Bound dimers of a classical gas from the pair potential

I want the equilibrium constant of A + A ⇌ A₂ in terms of the potential between two atoms, and I want its place in the second virial coefficient. I follow the Hill and Stogryn–Hirschfelder division of the phase space of a pair into bound, metastable and free states.

1. Premises and conventions

(a) The gas consists of identical atoms of mass m in a volume V at temperature T. I write β = 1/kT, with k the Boltzmann constant. Each atom has g electronic states of the same energy, and I take that energy as zero.

(b) The g² electronic states of a pair fall on potential curves u_j(r), where r is the distance between the nuclei. Curve j has degeneracy g_j and weight w_j = g_j/g², so the weights add up to 1. An isolated pair stays on its curve.

(c) Each curve is smooth for r > 0, is bounded from below, and goes to zero at large r at least as fast as some inverse power higher than the third. The container is large compared with the range of the curves, and I take the limit of large V.

(d) The nuclei move classically. States are counted with the measure d³r d³p/h³ for each particle and with a factor 1/N! for N identical atoms. A nuclear spin multiplies the count for one atom by some factor and the count for a pair by its square. It cancels from the ratios I need, so I leave it out.

(e) The gas is dilute. I assume that the pressure has an expansion in powers of the activity, and I keep terms through the second order.

(f) I call a pair a bound dimer when its energy in the centre-of-mass frame is negative, that is, below the energy of two separated atoms at rest.

The constant I seek is the association constant Kc = n₂/n₁² in the dilute limit, where n₁ and n₂ are the number densities of atoms and of bound dimers. It has the dimension of a volume. I write Π for the pressure and keep p for momentum. With n the total number density of atoms, paired or not, the second virial coefficient B is defined by βΠ = n + Bn² + … .

2. The statistical weight of a region of pair phase space

The Gaussian momentum integral for one atom gives

Z₁ = gV/Λ³,  Λ = h/√(2πmkT).  (1)

For two atoms I change to centre-of-mass and relative variables, a transformation with unit Jacobian. The centre of mass carries the mass M = m + m and the relative motion the reduced mass μ = m/2. I fix one curve and drop its index from u and w. The energy of the relative motion is

ε = κ + u(r),  κ = p²/2μ,  (2)

where p is now the relative momentum and κ its kinetic energy.

Let Ω be any region of the relative phase space on this curve. The centre of mass contributes V/Λ_M³, where Λ_M is the thermal wavelength of (1) with M in place of m. The share of Ω in the two-atom partition function is therefore

Z₂[Ω] = (g_j/2) (V/Λ_M³) h⁻³ ∫_Ω exp(−βε) d³r d³p.  (3)

The factor 1/2 is the 1/2! of premise (d). Exchanging the atoms reverses both the relative position and the relative momentum, and I integrate over all directions of both, so each physical state appears twice in the integral. This factor is thus the symmetry number of the dimer, and I must not apply it a second time.

Since Mμ = m², the thermal wavelengths obey Λ_M³Λ_μ³ = Λ⁶. I replace 1/Λ_M³ by Λ_μ³/Λ⁶, use Λ_μ³/h³ = (β/2πμ)^(3/2), and put g_j = wg². Then

Z₂[Ω] = V (g/Λ³)² K[Ω],

K[Ω] = (w/2) (β/2πμ)^(3/2) ∫_Ω exp(−βε) d³r d³p.  (4)

The quantity K[Ω] is a volume, and it is additive over regions that do not overlap.

The regions I need are unchanged by a common rotation of position and momentum. I can describe such a region by the fraction f(r, κ) of momentum directions that belong to it at given r and κ. The full momentum shell has the volume 4πp² dp = 4π√2 μ^(3/2) √κ dκ. Multiplying by (β/2πμ)^(3/2) removes the mass and leaves (2/√π) β^(3/2) √κ dκ. Hence

K[Ω] = (w/2) ∫₀^∞ dr 4πr² exp(−βu) ∫₀^∞ dκ (2/√π) β^(3/2) √κ exp(−βκ) f(r, κ).  (5)

For f = 1 the inner integral is the normalisation integral of the Maxwell distribution and equals 1. For any other f it is the probability that a pair at distance r has its momentum in Ω.

3. The bound-dimer constant

I treat atoms and bound dimers as two species of an ideal mixture, which is the dilute limit of premise (e). Let ζ be the fugacity of an atom, the exponential of β times its chemical potential. At equilibrium the chemical potential of a dimer is twice that of an atom, so the fugacity of a dimer is ζ². The grand partition function Ξ of the mixture satisfies

ln Ξ = ζZ₁ + ζ²Z₂[ε < 0].  (6)

In an ideal mixture each term of ln Ξ is the mean number of particles of its species. I define the activity z = ζg/Λ³. Equations (1) and (4) then give n₁ = z and n₂ = z²K[ε < 0], so that

Kc = K[ε < 0].  (7)

It remains to put the condition ε < 0 into (5). By (2) it reads κ < −u(r). Where u ≥ 0 no momentum satisfies it, and f = 0. Where u < 0 it restricts the size of the momentum and leaves its direction free, so f = 1 for κ < −u and f = 0 above that. With t = βκ and x = −βu(r), the inner integral of (5) becomes

(2/√π) ∫₀^x √t exp(−t) dt = P(3/2, x).  (8)

Here P is the regularised lower incomplete gamma function,

P(ν, x) = [1/Γ(ν)] ∫₀^x t^(ν−1) exp(−t) dt,

and I have used Γ(3/2) = √π/2. Putting (8) into (5), I obtain the result:

Kc = (w/2) ∫_(u<0) 4πr² exp(−u/kT) P(3/2, −u/kT) dr.  (9)

The integral runs over the distances at which u(r) is negative. Its factors are the volume of a shell, the Boltzmann factor of the potential, and the probability that the relative kinetic energy is too small to separate the pair. Neither the mass nor Planck's constant remains. If several curves have negative parts, their bound regions do not overlap, and Kc is the sum of one term (9) for each. A curve that is nowhere negative contributes zero.

4. Convergence and temperature dependence

I abbreviate Φ(x) = exp(x) P(3/2, x), so that the integrand of (9) is 4πr²Φ(−βu). One integration by parts in (8), followed by the substitution of √t as variable, gives

Φ(x) = exp(x) erf(√x) − 2√(x/π).  (10)

Integrating by parts in the other direction gives the recurrence P(ν, x) = x^ν exp(−x)/Γ(ν + 1) + P(ν + 1, x). At fixed x the last term tends to zero as ν grows, so iteration yields

Φ(x) = Σ_(i=0)^∞ x^(i+3/2)/Γ(i + 5/2).  (11)

Because Γ(i + 5/2) ≥ i! Γ(5/2), the series is at most x^(3/2) exp(x)/Γ(5/2). By premise (c), x is bounded and r²|u|^(3/2) is integrable at large r. The integral (9) therefore converges with no cutoff in distance. The factor P is what secures this when the attractive tail extends to infinity: without it the integrand would approach 4πr².

At high temperature the first term of (11) dominates. With Γ(5/2) = 3√π/4,

Kc → (2w/3√π) β^(3/2) ∫_(u<0) 4πr² (−u)^(3/2) dr  as β → 0,  (12)

where the prefactor means 2w divided by 3√π. The constant then falls as T^(−3/2).

For the dependence on temperature in general I differentiate (10). The derivative of the error function cancels the derivative of the square root, leaving dΦ/dx = exp(x) erf(√x). Therefore

ΔU ≡ −∂ ln Kc/∂β = −(w/2Kc) ∫_(u<0) 4πr² (−u) exp(−βu) erf(√(−βu)) dr.  (13)

To identify ΔU, I differentiate the form (4) instead, which gives ΔU = ⟨ε⟩ − 3kT/2, with ⟨ε⟩ the mean of ε over the bound states. A dimer has the mean energy ⟨ε⟩ + 3kT/2, including its translation, and two free atoms have 3kT. So ΔU is the energy change on forming one dimer, and (13) is the van 't Hoff relation at constant volume. The integrand in (13) is positive. Hence ΔU is negative and Kc decreases with rising temperature for every curve that has a negative part.

5. The second virial coefficient and its three parts

I now return to the interacting gas as a single species. Its grand partition function is Ξ = 1 + ζZ₁ + ζ²Z₂ + …, where Z₂ includes all curves and all of phase space. Taking the logarithm,

βΠV = ln Ξ = ζZ₁ + ζ²(Z₂ − Z₁²/2) + … .

I evaluate Z₂ from (4) and (5) with f = 1. Since the weights add up to 1, I can distribute Z₁²/2 over the curves, where it subtracts 1 from each Boltzmann factor. This gives

βΠ = z + b₂z² + …,  b₂ = Σ_j (w_j/2) ∫₀^∞ 4πr² [exp(−βu_j) − 1] dr.  (14)

The total density is n = z ∂(βΠ)/∂z = z + 2b₂z² + …, and its inverse is z = n − 2b₂n² + … . Substitution in (14) gives βΠ = n − b₂n² + …, so the second virial coefficient is −b₂. It is a sum over curves. From here on B stands for the share of the curve I have fixed:

B = (w/2) ∫₀^∞ 4πr² [1 − exp(−βu)] dr.  (15)

An isolated pair conserves its energy and its angular momentum, and I sort its states by the motion that follows from them.

Bound states have ε < 0. They require u(r) ≤ ε, and since u tends to zero they cannot reach large r.

Metastable states have ε > 0 but are enclosed by a barrier of the potential plus the centrifugal energy. They have enough energy to separate, yet their classical orbit does not lead outward.

Free states have ε > 0 and lie on orbits that reach infinite separation.

The boundaries between these sets have zero phase volume, so the three sets exhaust the integral in (4). To deal with the infinite extent of the free set, I first restrict r to values below a radius R. Additivity of K then says

(w/2) ∫₀^R 4πr² exp(−βu) dr = K[bound, r < R] + K[metastable, r < R] + K[free, r < R].

I subtract this from (w/2)(4πR³/3) and let R grow. The left side becomes (15). The bound term tends to Kc by (7). Provided the metastable term has a finite limit K_m, which I prove for the Morse curve in section 6, I obtain

B = B_free + B_metastable + B_bound,  (16)

B_bound = −Kc,  B_metastable = −K_m,

B_free = lim_(R→∞) { (w/2)(4πR³/3) − K[free, r < R] }.

The ideal-gas reference term belongs with the free states, because with u = 0 every state is free. In that case all three parts vanish.

I can confirm the sign and the factor of B_bound from the ideal mixture of section 3. There n = n₁ + 2Kc n₁² and βΠ = n₁ + Kc n₁². The first relation gives n₁ = n − 2Kc n² + …, and the second then gives βΠ = n − Kc n² + … . Each dimer lowers the number of independent particles by one, and that lowering is the term B_bound n².

6. The metastable states of a Morse curve

The division between metastable and free states depends on the shape of the curve. I now take

u(r) = D(y² − 2y),  y = exp[−a(r − r_e)],  (17)

with depth D, equilibrium distance r_e and range parameter a. I write ρ = a r_e and require ρ > ln 2. The curve is then positive below σ = r_e − (ln 2)/a and negative above σ, so the integral (9) runs from σ to infinity.

Let θ be the angle between the relative position and the relative momentum, and let L be the angular momentum. I use the conserved quantity λ = L²/2μ = r²κ sin²θ. With p_r the radial momentum, the energy is ε = p_r²/2μ + λ/r² + u, which I rearrange to

r²p_r²/2μ = G(r) − λ,  G(r) = r²[ε − u(r)].  (18)

The motion is confined to distances where G ≥ λ. For ε > 0, G grows without limit at large r. A pair at r is thus trapped if G drops below λ at some larger distance, and this requires G to decrease somewhere while it is positive. Its derivative is

G′ = 2r[ε − W(r)],  W(r) = u + ru′/2.  (19)

Where G > 0 and u′ ≤ 0, I have W ≤ u < ε, so G is increasing. This covers r ≤ r_e on the Morse curve. It also shows that a curve with u′ ≤ 0 everywhere has no metastable states.

For r > r_e I introduce ℓ(r) = r³u′/2 = aDr³y(1 − y), which is positive there. Differentiation shows that W′ = ℓ′/r² and that

ℓ′/ℓ = 3/r − a + ay/(1 − y).  (20)

Both 3/r and y/(1 − y) decrease with r, so the right side falls steadily from +∞ at r_e to −a at infinity. It has a single zero, which I call r_c. It follows that W rises from −D at r_e to a maximum ε_c = W(r_c), and then falls toward its limit of zero. The maximum is therefore positive.

For ε ≥ ε_c, equation (19) shows that G does not decrease, and there are no trapped states. For 0 < ε < ε_c, the equation W = ε has two roots beyond r_e. The inner root is a maximum of G. The outer root, which I call s, lies beyond r_c and is a minimum of G, with the value

G(s) = s²[W(s) − u(s)] = ℓ(s).

A pair with r > s meets increasing G on its way out and is free. A pair with r < s can pass s if λ < ℓ(s) and cannot if λ > ℓ(s). The metastable states at energy ε are therefore those with r < s and λ > ℓ(s). Since λ cannot exceed G(r), they occupy the interval r₁ < r < s, where r₁ is the point on the inner rising branch at which G(r₁) = ℓ(s).

Now I need the fraction f for equation (5). Because r²κ = G(r), the condition λ > ℓ(s) reads sin²θ > ℓ(s)/G(r). For directions distributed evenly over the sphere, cos θ is uniform between −1 and 1. Thus

f = √[1 − ℓ(s)/G(r)],  √κ f = √[ε − u(r) − ℓ(s)/r²].

In (5) I replace κ by ε at fixed r, combine the two exponentials into exp(−βε), and exchange the order of integration, as the positive integrand permits. The result is

K_m = (w/√π) β^(3/2) ∫₀^(ε_c) exp(−βε) J(ε) dε,

J(ε) = ∫_(r₁)^s 4πr² √[ε − u(r) − ℓ(s)/r²] dr.  (21)

The barrier position s serves as the outer variable of integration if I put ε = W(s), replace dε by −W′(s) ds, and let s run from r_c to infinity.

To prove that K_m is finite I use

ε − ℓ(s)/r² = u(s) + (s u′(s)/2)(1 − s²/r²).

For r < s both terms on the right are negative. The expression under the root in J is therefore smaller than −u(r), which also shows that r₁ > σ. Extending the inner integral to the whole range above σ and the outer one to all positive energies, I find

K_m < K*,  K* = (w/√π) √β ∫_σ^∞ 4πr² √(−u) dr.  (22)

The Morse tail decays exponentially, so K* is finite. This completes the proof of (16) for the curve (17).

For the free part I add (9) and (15), using (10) and erfc = 1 − erf. With x = −βu as before,

B + Kc = (w/2) ∫₀^σ 4πr² [1 − exp(−βu)] dr − (w/2) ∫_σ^∞ 4πr² [exp(x) erfc(√x) + 2√(x/π) − 1] dr,  (23)

and B_free = (B + Kc) + K_m.

The bracket in the second integral vanishes at x = 0 and has the positive derivative exp(x) erfc(√x), so it is not negative. Moreover,

exp(x) erfc(√x) = (2/√π) ∫₀^∞ exp(−t² − 2t√x) dt ≤ 1,

so the bracket is at most 2√(x/π). The bracket in the first integral lies between 0 and 1. Together these give

−K* < B + Kc < (w/2)(4πσ³/3).  (24)

7. The deep-well limit

To evaluate (9) for large βD, I use the variable ξ = 1 − y. Then u = −D(1 − ξ²), r = r_e − ln(1 − ξ)/a and dr = dξ/[a(1 − ξ)], and the negative part of the curve is −1 < ξ < 1. Equation (9) becomes

Kc = (2πw r_e²/a) ∫_(−1)^1 A(ξ) Φ(βD(1 − ξ²)) dξ,

A(ξ) = [1 − ln(1 − ξ)/ρ]²/(1 − ξ).  (25)

By (11), Φ(x)/x^(3/2) increases with x, and A(ξ)(1 − ξ²)^(3/2) is integrable. The part of the integral with |ξ| > 1/2 is therefore at most a constant times exp(3βD/4). In the part with |ξ| ≤ 1/2, the argument of P is at least 3βD/4, so P differs from 1 by an exponentially small amount. Laplace's method then applies to the integrand exp(βD) A(ξ) exp(−βDξ²).

I expand A about the minimum of the curve:

A = 1 + (1 + 2/ρ)ξ + (1 + 3/ρ + 1/ρ²)ξ² + … .

The Gaussian has the integral √(π/(βD)), the odd powers average to zero, and the mean of ξ² is 1/(2βD). As βD → ∞,

Kc = K_h [1 + (1 + 3/ρ + 1/ρ²)/(2βD) + O((βD)⁻²)],

K_h = (2πw r_e²/a) √(π/(βD)) exp(βD).  (26)

The leading term gives a check on the counting in (3). A classical rigid rotor with symmetry number 2 has q_rot = 4π²μr_e²kT/h². A classical harmonic oscillator has q_vib = kT/ħω, and the curvature u″(r_e) = 2a²D gives ω = a√(2D/μ). The translational and electronic factors in the ratio of dimer to atom partition functions combine to wΛ_μ³. Multiplying out, I find

wΛ_μ³ q_rot q_vib exp(βD) = K_h.  (27)

So (9) reduces to the classical rigid-rotor, harmonic-oscillator constant in the deep-well limit.

The bounds (22) and (24) grow no faster than √β, while Kc grows as exp(βD)/√β. Consequently K_m/Kc → 0 and B/Kc → −1 as βD → ∞.

8. Numerical illustration: a Morse model of I₂

I take T = 2000 K and an atomic mass of 127 amu as given. For the curve I assume the round parameters D = 1.5 eV, r_e = 2.7 Å and a = 1.9 Å⁻¹. I also assume g = 4 electronic states for each atom and a degeneracy of 1 for the Morse curve, so that w = 0.0625. All the other curves I assume to have u′ ≤ 0 everywhere. They are then nowhere negative and hold neither bound nor metastable states. They add to the free part of the total virial coefficient, and the B listed below is the share of the Morse curve alone. All the results belong to this model.

The dimensionless parameters are βD = 8.70 and ρ = 5.13, and the curve crosses zero at σ = 2.34 Å. Quadrature of (9) gives

Kc = 6110 Å³, or 3680 cm³/mol on a molar basis.

Equation (13) gives ΔU = −1.39 eV for each dimer formed.

For the comparison with section 7, the factors in (27) are Λ_μ = 0.0490 Å, q_rot = 1.91 × 10⁴ and q_vib = 6.45. They give K_h = 5453 Å³. The full constant is larger, with Kc/K_h = 1.121; the first two terms of the bracket in (26) give 1.093.

The plot below shows Kc from (9) against temperature, together with its limits (26) and (12), for the same Morse curve with D = 1.5 eV, ρ = 5.13 and w = 0.0625; I carry the model to very high temperatures only to display both limits. For kT well below D the constant falls steeply and stays close to K_h. Once kT exceeds D, K_h passes through a minimum and rises, whereas Kc keeps falling and approaches the T^(−3/2) law (12) from above.

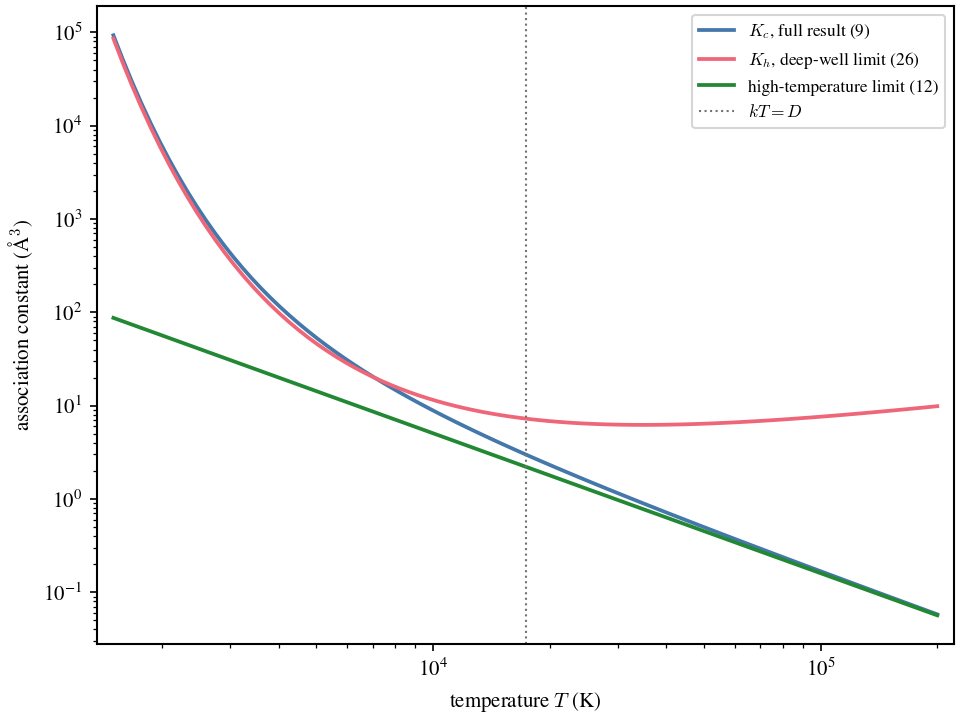

The zero of (20) lies at r_c = 3.27 Å, and metastable states exist up to ε_c = 1.24 eV. I evaluate (21) with the trapezoid rule in s, taking steps of 0.8/a from r_c to s = 11.7 Å and finding r₁ and J at each step. With (15) for B and (23) for the free part, the division (16) reads

B_bound = -6110.0 Å³

B_metastable = -15.6 Å³

B_free = 2.7 Å³

B = -6122.9 Å³

The metastable constant lies below its bound K* = 30.4 Å³, and K_m/Kc = 0.0026. For this curve and temperature, −B and Kc differ by less than one percent.

Finally, at a given total density n = 10¹⁷ cm⁻³, I have Kc n = 6.11 × 10⁻⁴. To first order in the density, the fraction of the atoms that are held in bound dimers is 2n₂/n = 2Kc n = 0.00122.